Classical versus quantum statistics and temperature rescaling in simulations of heat flow

Classical molecular dynamics (MD) gives every vibrational mode the mean energy kB T. A quantum mode has a mean energy that depends on its frequency. This page derives what the difference does to the thermal conductivity κ, and what is gained by relabelling the temperature of the simulation. Diamond serves as the numerical case at the end.

1. Premises and conventions

• The crystal is cubic and has volume V, N atoms and M vibrational modes of nonzero frequency. With periodic boundaries M = 3N − 3, so M/(3N) → 1 for large N.
• Mode i has angular frequency ωᵢ and group velocity component vᵢ along the heat flow. Frequencies, velocities and cubic force constants do not depend on temperature.
• Energies, and therefore heat capacities, are those of the harmonic crystal. Cubic anharmonicity enters through the relaxation rates Γᵢ = 1/τᵢ, which come from three-phonon processes.
• Each Γᵢ is computed with all other modes in equilibrium (relaxation-time approximation). Fluctuations of different modes are uncorrelated.
• Notation: x = ħω/(kB T), n = 1/(eˣ − 1), and u = n + 1/2 = (1/2) coth(x/2). The mean quantum energy of a mode is ħω u, zero-point energy included. The classical mean energy kB T corresponds to u = 1/x.

2. Conductivity from the Green-Kubo formula

The formula reads

κ = V/(kB T²) ∫₀^∞ ⟨J(0) J(t)⟩ dt, with J = (1/V) Σᵢ vᵢ δEᵢ,

where δEᵢ is the deviation of the mode energy from its mean. In the quantum case the bracket is the Kubo-transformed correlation. At t = 0 it equals the ordinary variance, because J commutes with the harmonic Hamiltonian.

With uncorrelated modes and exponential relaxation,

⟨J(0) J(t)⟩ = (1/V²) Σᵢ vᵢ² ⟨δEᵢ²⟩ exp(−Γᵢ t).

The canonical ensemble gives ⟨δEᵢ²⟩ = kB T² cᵢ, where cᵢ is the heat capacity of the mode. Integrating over time,

κ = (1/V) Σᵢ cᵢ vᵢ² τᵢ. (1)

Classically cᵢ = kB for every mode. Quantum statistics therefore enters (1) in two places: in cᵢ and in τᵢ.

3. Heat capacity of one mode

Differentiate ħω u with respect to T, using dx/dT = −x/T:

c/kB = −x² du/dx = x²/[4 sinh²(x/2)]. (2)

The partial-fraction expansion of the hyperbolic cotangent is

u = 1/x + δ(x), δ(x) = Σₖ 2x/(x² + 4π²k²), k = 1, 2, 3, … (3)

Expanding each term in powers of x, and using Σ 1/k² = π²/6 and Σ 1/k⁴ = π⁴/90, gives for x < 2π

u = 1/x + x/12 − x³/720 + …
c/kB = 1 − x²/12 + x⁴/240 − …

The limit 2π is set by the poles of u at x = ±2πi.

Two bounds hold for all x > 0. Dropping x² from the denominators in (3) gives 0 < δ < x/12. For the slope, (2) gives δ′ = (1 − c/kB)/x², which is positive because sinh(x/2) > x/2. Each term of (3) has the slope 2(4π²k² − x²)/(x² + 4π²k²)², which is smaller than 2/(4π²k²), so the sum obeys δ′ < 1/12. Hence

0 < δ′ < 1/12 and 1 − x²/12 < c/kB < 1. (4)

4. Three-phonon factors

Decay. Let mode 0 split into modes 1 and 2, with ω₀ = ω₁ + ω₂. The golden rule gives the net loss of quanta from mode 0 as K times

n₀(1 + n₁)(1 + n₂) − (1 + n₀) n₁ n₂ = u₀(u₁ + u₂) − u₁u₂ − 1/4.

The prefactor K contains the cubic force constants, the frequencies and one factor of ħ. The right-hand side vanishes in equilibrium. If u₀ deviates while modes 1 and 2 stay in equilibrium, the deviation decays at the rate

K (u₁ + u₂) = K (n₁ + n₂ + 1).

Absorption. Let mode 0 merge with mode 1 into mode 2, with ω₂ = ω₀ + ω₁. The net loss is K times

n₀ n₁ (1 + n₂) − (1 + n₀)(1 + n₁) n₂ = u₀(u₁ − u₂) − u₁u₂ + 1/4,

and the deviation decays at the rate

K (u₁ − u₂) = K (n₁ − n₂).

Classical limit. Let ħ → 0 at fixed actions ħu. The terms quadratic in u survive and the constants ∓1/4 drop out relative to them. The decay rates keep their form, with u replaced by 1/x. The classical counterparts of the two factors are therefore 1/x₁ + 1/x₂ and 1/x₁ − 1/x₂. Since K carries one factor of ħ, the product of K and 1/x is free of ħ. It is also proportional to T.

Comparison. Insert u = 1/x + δ and divide by the classical factor:

R₊ = (n₁ + n₂ + 1)/(1/x₁ + 1/x₂) = 1 + x₁x₂ (δ₁ + δ₂)/(x₁ + x₂)
R₋ = (n₁ − n₂)/(1/x₁ − 1/x₂) = 1 − x₁x₂ (δ₂ − δ₁)/(x₂ − x₁)

To leading order δ = x/12, so

R₊ = 1 + x₁x₂/12 + …, R₋ = 1 − x₁x₂/12 + … (5)

There is no first-order term: the −1/2 in the expansion of n cancels in both combinations. At equal T, quantum statistics raises the decay factor and lowers the absorption factor. The bounds on δ and δ′ make this hold for all x:

1 < R₊ < 1 + x₁x₂/12, 1 − x₁x₂/12 < R₋ < 1. (6)

Consequence for κ. Let xₘ be the largest x in the spectrum and let ε = xₘ²/12 be smaller than 1. By (4), each cᵢ/kB lies between 1 − ε and 1. By (6), each ratio of quantum to classical Γᵢ lies between 1 − ε and 1 + ε. All terms in (1) are non-negative, so at equal temperature

(1 − ε)/(1 + ε) < κ_quantum/κ_classical < 1/(1 − ε). (7)

Within the premises, classical MD thus becomes correct at high temperature with a relative error of order xₘ².

5. Temperature rescaling

The idea is to run the simulation at a temperature T_MD at which its classical energy equals the quantum energy of the crystal at T:

M kB T_MD = Σᵢ ħωᵢ (nᵢ + 1/2), with nᵢ taken at T. (8)

For large N the left side is 3N kB T_MD. Every term on the right exceeds kB T, since u > 1/x, so T_MD > T.

Differentiating (8) with respect to T gives

dT_MD/dT = (1/(M kB)) Σᵢ cᵢ = c̄/kB, (9)

where c̄ is the mean quantum heat capacity per mode.

Now let T vary slowly along z. The simulation then has the gradient dT_MD/dz = (dT_MD/dT) dT/dz and carries the flux J = −κ_MD dT_MD/dz. If this flux is identified with that of the real crystal, then

κ_resc(T) = κ_MD(T_MD) · dT_MD/dT. (10)

The identification of the fluxes is an assumption; (8) does not imply it.

What is exact. The classical energy M kB T_MD, regarded as a function of T, has the derivative Σᵢ cᵢ. The total harmonic heat capacity is therefore reproduced exactly.

What is not. Write Dᵢ = vᵢ² τᵢ with the quantum relaxation time at T, and Dᵢ* = vᵢ² τᵢ* with the classical one at T_MD. From (1), (9) and (10), κ_resc = (c̄/V) Σᵢ Dᵢ*. Subtracting this from the quantum result gives

κ_quantum − κ_resc = (1/V) Σᵢ (cᵢ − c̄) Dᵢ + (c̄/V) Σᵢ (Dᵢ − Dᵢ*). (11)

The first sum is the sharing error. Rescaling gives every mode the same heat capacity c̄, whereas (2) decreases with frequency. If Dᵢ also decreases with frequency, Chebyshev's sum inequality makes this term non-negative, so it pulls κ_resc down.

The second sum is the relaxation error. For the simulation to reproduce u of a given mode, kB T_MD would have to equal ħωu. That energy rises with ω, because d(xu)/dx = (sinh x − x)/[4 sinh²(x/2)] > 0. One T_MD can therefore match one frequency at most. For absorption the rescaling moves the factor the wrong way: the classical factor at T is already larger than the quantum one, and at T_MD it is larger still by T_MD/T.

Leaving out the zero-point energy. Dropping the 1/2 in (8) defines another temperature T_th, with M kB T_th = Σᵢ ħωᵢ nᵢ. It differs from T_MD by a constant, so (9) is unchanged. But T_th < T, since xn < 1, and κ_MD is now evaluated at a different temperature. Classical three-phonon rates are proportional to temperature, so κ_MD is proportional to its inverse. The two conventions then give values of κ_resc in the ratio T_MD/T_th.

6. Illustration: diamond at 300 K

Spectrum. We use a Debye model: one sound speed, and a mode density proportional to ω² up to kB θ/ħ. The compiled Debye temperature is θ = 2250 K (Råsander 2015). With y = θ/T = 7.50, equations (8) and (9) become

T_th = T (3/y³) ∫₀^y x³/(eˣ − 1) dx = 13.1 K
T_MD = 3θ/8 + T_th = 857 K
dT_MD/dT = (3/y³) ∫₀^y x⁴/[4 sinh²(x/2)] dx = 0.162

Is the classical limit within reach? Here ε = y²/12 = 4.69, which exceeds 1, so (7) gives no guarantee. In this model ε falls to 1/10 at T = 2050 K. The compiled optical frequency of 1332 cm⁻¹ (arXiv:cond-mat/0412643) corresponds to x = 6.39. This lies beyond 2π, where the power series of section 3 diverges, so the closed forms are used below.

Scattering factors. Take two processes.

Decay of the optical mode into two modes of half its frequency, an assumed channel; factor n₁ + n₂ + 1:
  quantum at T: 1.09
  classical at T: 0.626
  classical at T_MD: 1.79
  classical at T_th: 0.0273

Absorption of a mode at an assumed 100 cm⁻¹ by a partner at an assumed 500 cm⁻¹; factor n₁ − n₂:
  quantum at T: 0.0404
  classical at T: 0.0695
  classical at T_MD: 0.199
  classical at T_th: 0.00303

In both processes the simulation at T_MD scatters too strongly and the one at T_th too weakly.

Conductivity. Relative to the unrescaled classical value κ_MD(T), equation (10) gives

  with zero-point energy: κ_resc/κ_MD(T) = (T/T_MD) dT_MD/dT = 0.0568
  without it: κ_resc/κ_MD(T) = (T/T_th) dT_MD/dT = 3.71

The first convention lowers κ and the second raises it. Their results differ by a factor of 65.4, although both reproduce the same heat capacity.

The plot below shows both ratios against temperature in the same Debye model, with θ fixed at 2250 K. The two conventions stay on opposite sides of the unrescaled value throughout the plotted range. They move towards each other as T rises, and differ most at the cold end.

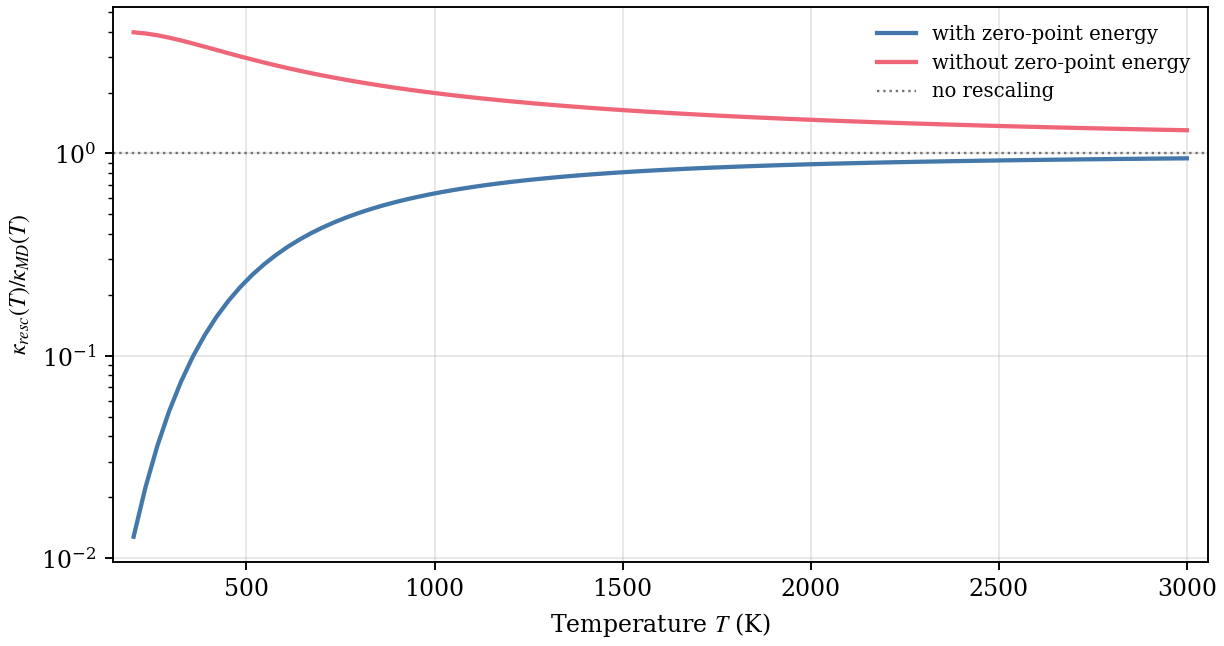

Sharing error alone. Suppose the simulation had the correct relaxation times, so that the second sum in (11) vanished, and assume τ ∝ ω⁻². The factor ω⁻² cancels the ω² of the mode density, and

κ_quantum/κ_resc = [(1/y) ∫₀^y x²/(4 sinh²(x/2)) dx] / (dT_MD/dT) = 2.67.

In this model the rescaled conductivity is too low by that factor, even with the heat capacity exact and every relaxation time correct.